THE POLARISATION POTENTIAL AND THE BINDING ENERGY OF A CORE LEVEL

1. Conventions and statement

An electron is removed from a core spin orbital i of an N-electron system described by one Hartree–Fock determinant. The other occupied spin orbitals, labelled j and k, are the passive orbitals. The empty orbitals of the neutral system are labelled a and b. All orbitals are orthonormal and real, and all energies refer to one zero, the energy of the removed electron at rest far away. The binding energy is

BE = E_ion − E_N,  (1)

so that it is positive for a bound electron. During relaxation the hole stays in the unchanged orbital i, and the passive orbitals remain orthogonal to it.

Let h be the one-electron operator and let

⟨pq‖rs⟩ = ⟨pq|rs⟩ − ⟨pq|sr⟩

be the Coulomb integral minus the exchange integral. The passive electrons have the density matrix γ = Σ_j |j⟩⟨j|. A density matrix γ produces the Hartree–Fock potential G[γ], defined by its matrix elements

⟨p|G[γ]|q⟩ = Σ_rs ⟨s|γ|r⟩ ⟨pr‖qs⟩.  (2)

This map has three properties. It is linear in γ. It is symmetric: Tr(A G[B]) = Tr(B G[A]). An electron in i exerts no field on itself, because ⟨ii‖ii⟩ = 0. The potential due to the electron in i is V_i = G[|i⟩⟨i|], and the Fock operator of the neutral system is F = h + G[γ] + V_i, with eigenvalues ε.

With the hole present, the passive density matrix changes from γ to γ* = γ + δγ. The polarisation potential is the resulting change of the Hartree–Fock potential of the passive electrons,

V_p = G[γ*] − G[γ] = G[δγ].  (3)

The orbital energy of the emptied level in the relaxed ion is defined with the unchanged orbital i:

ε_i* = ⟨i|h + G[γ*]|i⟩ = ε_i + ⟨i|V_p|i⟩.  (4)

The energy of the passive electrons alone is

E_ion[γ] = Tr(hγ) + ½ Tr(γ G[γ]).  (5)

Adding the electron in i to unchanged passive orbitals adds ⟨i|h + G[γ]|i⟩, which equals ε_i because ⟨i|V_i|i⟩ = 0. Hence the unrelaxed ion lies −ε_i above the neutral system. With the relaxation energy R_i = E_ion[γ] − E_ion[γ*], the binding energy is

BE = −ε_i − R_i.  (6)

The result to be derived is this. If the passive orbitals respond linearly to the hole, then

R_i = ½ ⟨i|V_p|i⟩,  (7)

BE = −ε_i − ½ ⟨i|V_p|i⟩ = −½ (ε_i + ε_i*).  (8)

The second form in (8) follows from the first by (4). The binding energy is thus minus the mean of the orbital energies in the neutral system and in the relaxed ion.

2. First derivation: minimising the energy over orbital rotations

The starting point is the energy change caused by an arbitrary change δγ of the passive density matrix. Because G is linear and symmetric, (5) gives

E_ion[γ + δγ] − E_ion[γ] = Tr((h + G[γ]) δγ) + ½ Tr(δγ G[δγ]).

The operator h + G[γ] is F − V_i. Therefore

E_ion[γ + δγ] − E_ion[γ] = Tr(F δγ) + ½ Tr(δγ G[δγ]) − Tr(V_i δγ).  (9)

The first two terms are the cost of distorting the passive orbitals of the neutral system. The last term is the gain from the missing repulsion of electron i. By the symmetry of G,

Tr(V_i δγ) = Tr(|i⟩⟨i| G[δγ]) = ⟨i|V_p|i⟩.  (10)

The field of electron i acting on the displaced passive charge thus gives the same energy as the field of the displaced charge acting on i.

Now let each passive orbital acquire small admixtures x_aj of the empty orbitals:

|j⟩ → |j⟩ + Σ_a x_aj |a⟩ − ½ Σ_k,a x_aj x_ak |k⟩ + terms of third order.

The second-order part preserves orthonormality. The change of the density matrix is

δγ = Σ_aj x_aj (|a⟩⟨j| + |j⟩⟨a|) + Σ_abj x_aj x_bj |a⟩⟨b| − Σ_ajk x_aj x_ak |j⟩⟨k| + terms of third order.

Since F is diagonal in the orbitals of the neutral system, the first-order part of δγ contributes nothing to Tr(F δγ), and the second-order part contributes Σ_aj (ε_a − ε_j) x_aj². In ½ Tr(δγ G[δγ]) the first-order part of δγ suffices.

The removal of V_i causes the rotation, so V_i and x both count as first order. In Tr(V_i δγ), the products of V_i with x² are then of third order. The premise of linear response is that third and higher orders are dropped from the energy. With the numbers x_aj collected in a column x, (9) becomes

E(x) = ½ xᵀA x − bᵀx,  (11)

b_aj = 2 ⟨a|V_i|j⟩,

A_aj,bk = 2 [(ε_a − ε_j) δ_ab δ_jk + ⟨ab‖jk⟩ + ⟨ak‖jb⟩].

Let the matrix A be positive definite, which means that the neutral determinant is stable against these rotations. Then (11) has one minimum, located where A x = b. This equation is the linear response: x is proportional to the strength of the field V_i that was removed. At the minimum xᵀA x = bᵀx, and so

R_i = −E(x) = bᵀx − ½ bᵀx = ½ bᵀx.  (12)

To the same order, (10) gives

⟨i|V_p|i⟩ = Tr(V_i δγ) = 2 Σ_aj x_aj ⟨a|V_i|j⟩ = bᵀx.  (13)

Comparison of (12) with (13) yields R_i = ½ ⟨i|V_p|i⟩, which is (7). Insertion in (6) yields (8). In this derivation the factor ½ is an energy balance: the passive electrons gain bᵀx in the field of the hole and pay half of it back as distortion energy.

3. Second derivation: emptying the level continuously

The second route needs neither the matrix A nor the expansion in rotations. Let the core orbital i carry an occupation n between 0 and 1, and define

E(n, γ) = E_ion[γ] + n ⟨i|h + G[γ]|i⟩.  (14)

There is no term in n², because the electron in i does not act on itself. At n = 1 the expression is the energy of the neutral determinant, and at n = 0 it is the energy of the ion.

For each n let γ_n make E(n, γ) stationary with respect to the passive orbitals, and let γ_n vary smoothly from γ_1 = γ to γ_0 = γ*. Write E(n) = E(n, γ_n). When n changes, E(n) changes explicitly through the factor n and implicitly through γ_n. The implicit part vanishes to first order because γ_n is a stationary point. This is the Hellmann–Feynman argument, and it gives

dE/dn = ⟨i|h + G[γ_n]|i⟩ ≡ ε_i(n).  (15)

The end values are ε_i(1) = ε_i and ε_i(0) = ε_i*. Integration from the neutral system to the ion gives

BE = E(0) − E(1) = −∫₀¹ ε_i(n) dn.  (16)

Linear response has not been used up to this point. It now enters as the statement that the passive density matrix changes in proportion to the removed charge:

γ_n − γ = (1 − n) δγ.

Since G is linear, the orbital energy is then a linear function of n,

ε_i(n) = ε_i + (1 − n) ⟨i|V_p|i⟩.  (17)

The integral of 1 − n from 0 to 1 is ½. Equation (16) therefore becomes

BE = −ε_i − ½ ⟨i|V_p|i⟩ = −½ (ε_i + ε_i*),

which is (8), and comparison with (6) returns (7). In this derivation the factor ½ is the average of a polarisation that grows in proportion to the charge removed.

Equation (16) also fixes the sign of the effect without the linear premise. Suppose that γ_n gives the lowest value of E(n, γ) at every n. For each fixed γ the function (14) is a straight line in n, and the lowest envelope of straight lines is concave. Hence ε_i(n) does not increase with n, and ε_i* ≥ ε_i. From (6) and (16), R_i is the integral of ε_i(n) − ε_i over n, so

0 ≤ R_i ≤ ⟨i|V_p|i⟩.  (18)

Linear response places R_i at the middle of this interval.

4. Two interacting passive electrons

A small model shows the first route at work and displays what the linear premise drops. Two passive electrons of opposite spin occupy two sites. The hopping energy is t, and two electrons on the same site repel with energy U. The core electron repels each passive electron on site 1 with energy W, without exchange. The site energies are chosen so that the neutral system is symmetric. The assumed parameters are t = 4 eV, U = 4 eV and W = 3 eV.

In the neutral system both electrons occupy the even combination of the two sites. Let x₁ and x₂ be the angles by which the two spin orbitals rotate towards the odd combination. Apart from a constant, the neutral energy is

−t (cos 2x₁ + cos 2x₂) + ½U (1 + sin 2x₁ sin 2x₂).

Its second derivatives at x₁ = x₂ = 0 give the diagonal elements 4t and the off-diagonal elements 2U of the matrix A. Both elements of b equal W. The matrix is positive definite for 2t > U, which the chosen parameters satisfy. The linear response then gives

R_i = ½ bᵀA⁻¹b = W²/[2(2t + U)].

For the full response within the same determinant, take x₁ = x₂ and let s = sin 2x₁ be the difference between the numbers of electrons of one spin on sites 1 and 2. The energy of the ion relative to its unrelaxed state is

ΔE(s) = 2t [1 − √(1 − s²)] + ½U s² − W s.  (19)

The minimum satisfies

2t s/√(1 − s²) + U s = W.  (20)

The displaced charge raises the energy of level i by ⟨i|V_p|i⟩ = W s. With c = √(1 − s²), elimination of W between (19) and (20) gives

R_i − ½ ⟨i|V_p|i⟩ = t (1 − c)²/c.  (21)

The difference is positive and begins with t s⁴/4. For the chosen parameters s = 0.245. The relaxation energy from (19) is R_i = 0.3711 eV, half the polarisation shift is 0.3673 eV, and their difference is 0.0038 eV.

How well does half the polarisation shift give the relaxation energy as the field of the core electron becomes stronger? The plot shows R_i from (19), ½⟨i|V_p|i⟩ from the same full response, and the linear-response value W²/[2(2t + U)] against W, with t = 4 eV and U = 4 eV held fixed. The three curves nearly coincide at the chosen W = 3 eV, but at larger W they separate, with R_i above half the shift and below the linear-response value.

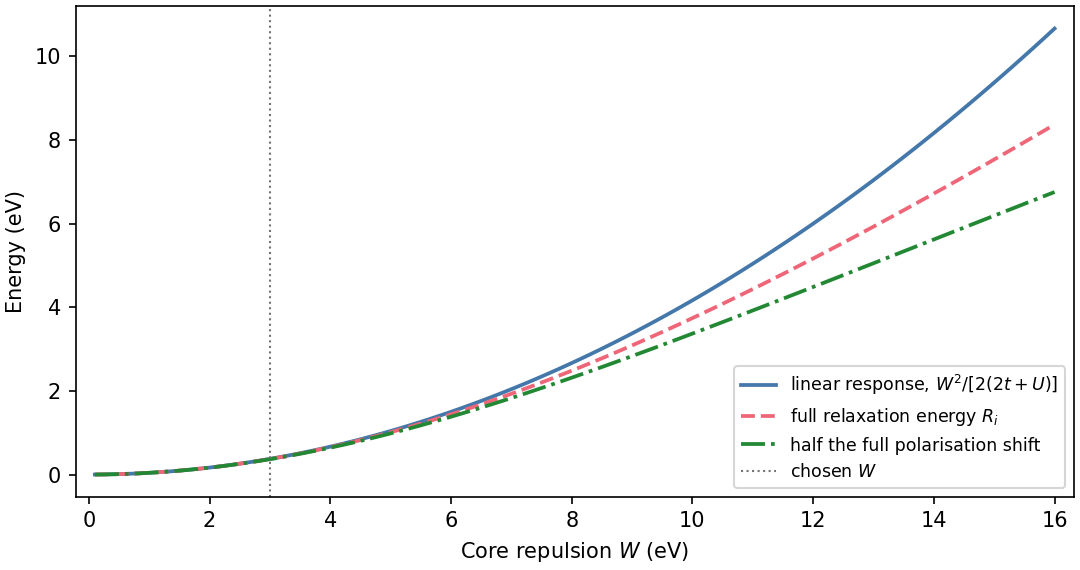

5. A 2p hole of aluminium in jellium

For the 2p level of aluminium in a metal, take a model in which the conduction electrons are the passive orbitals that relax. They form a uniform electron gas at zero temperature on a rigid positive background, with density parameter r_s = 2.07. The remaining core electrons are held fixed. Exchange is dropped in the response of the conduction electrons and between them and the core orbital. Both derivations remain valid, since they used the linearity and symmetry of G and the absence of a self-field of i. These properties survive when the conduction electrons interact through the Coulomb potential alone.

The Fermi wave number is k_F = (9π/4)^(1/3)/(r_s a₀) = 0.927/a₀. The hole density is averaged over the three 2p orbitals, with a radial function proportional to r exp(−ζr/a₀) and an assumed ζ = 4.4. Its Fourier transform, normalised to 1 at wave number q = 0, is

f(q) = (1 − y²)/(1 + y²)⁴, with y = q a₀/(2ζ).  (22)

Let e be the elementary charge. The bare hole gives a conduction electron the potential energy V_h(q) = −e² f(q)/(ε₀q²). The gas responds to the total potential energy V_tot = V_h + V_p with the induced electron density δn = −χ V_tot. First-order perturbation theory for free electrons, summed over the occupied states, gives the Lindhard response χ(q) = [m k_F/(π²ħ²)] g(x), where m is the electron mass, x = q/(2k_F) and

g(x) = (1/2x) ∫₀¹ u ln|(x + u)/(x − u)| du = ½ + [(1 − x²)/(4x)] ln|(1 + x)/(1 − x)|.  (23)

The induced electrons produce V_p = e² δn/(ε₀q²). Solving for V_tot gives V_tot = V_h/ε(q), with

ε(q) = 1 + κ² g(x)/q², κ² = 4k_F/(πa₀),  (24)

and κ = 1.09/a₀. Therefore

V_p(q) = [e² f(q)/(ε₀q²)] [1 − 1/ε(q)].  (25)

As q → 0 the induced density δn(q) tends to 1, so one electron gathers around the hole. In a sphere of radius L it leaves an equal deficit at the boundary. The potential energy of an electron at the hole due to that deficit has magnitude e²/(4πε₀L) and tends to zero as L grows.

The expectation value over the 2p density is the integral of f(q)V_p(q) over d³q/(2π)³:

⟨i|V_p|i⟩ = (e²/4πε₀) (2/π) ∫₀^∞ f(q)² [1 − 1/ε(q)] dq.  (26)

The prefactor can be checked in a limit with a closed form. For a point hole f = 1, and in the Thomas–Fermi approximation g = 1. The polarisation potential in real space is then (e²/4πε₀)(1 − e^(−κr))/r, whose value at r = 0 is κe²/(4πε₀). Equation (26) gives the same value, because (2/π) ∫₀^∞ κ²/(q² + κ²) dq = κ. Numerically this limit is 29.6 eV.

With (22) and (23) the integral (26) gives the smaller value ⟨i|V_p|i⟩ = 17.7 eV. The relaxation energy of the model is half of it, R_i = 8.86 eV.

To display the mean in (8), assume an orbital energy ε_i = −90 eV in the neutral system. The orbital energy in the relaxed ion then satisfies −ε_i* = 72.3 eV, and the binding energy is BE = 81.1 eV, midway between −ε_i and −ε_i*. The induced density δn is proportional to the charge of the hole in this model, so ε_i(n) is linear in n and (8) introduces no further approximation.

6. What each route assumes

Both routes share these premises:

• The neutral system and the ion are each described by one determinant.
• The hole stays in the unchanged orbital i, and ε_i* is the expectation value (4) in that orbital.
• The potential G is linear in the density matrix, and the electron in i has no self-field.
• The passive orbitals respond linearly to the hole.

The first route also assumes that the neutral determinant is stable against the rotations considered, so that A is positive definite and the response is a minimum. It uses the symmetry of G in (10) to identify the energy gained in the field of the hole with ⟨i|V_p|i⟩. Linearity enters as the truncation of the energy at second order.

The second route assumes a smooth path of stationary states from n = 1 to n = 0, with the energy at fractional occupation defined by (14). It does not require the stationary states to be minima, except for the bounds (18). Linearity enters after (16), where it is needed for the single function ε_i(n). If ε_i(n) is known but not linear, (16) still gives the binding energy, while the mean (8) replaces the area under the curve by that of a trapezium. The difference (21) is the error of this replacement in the two-site model.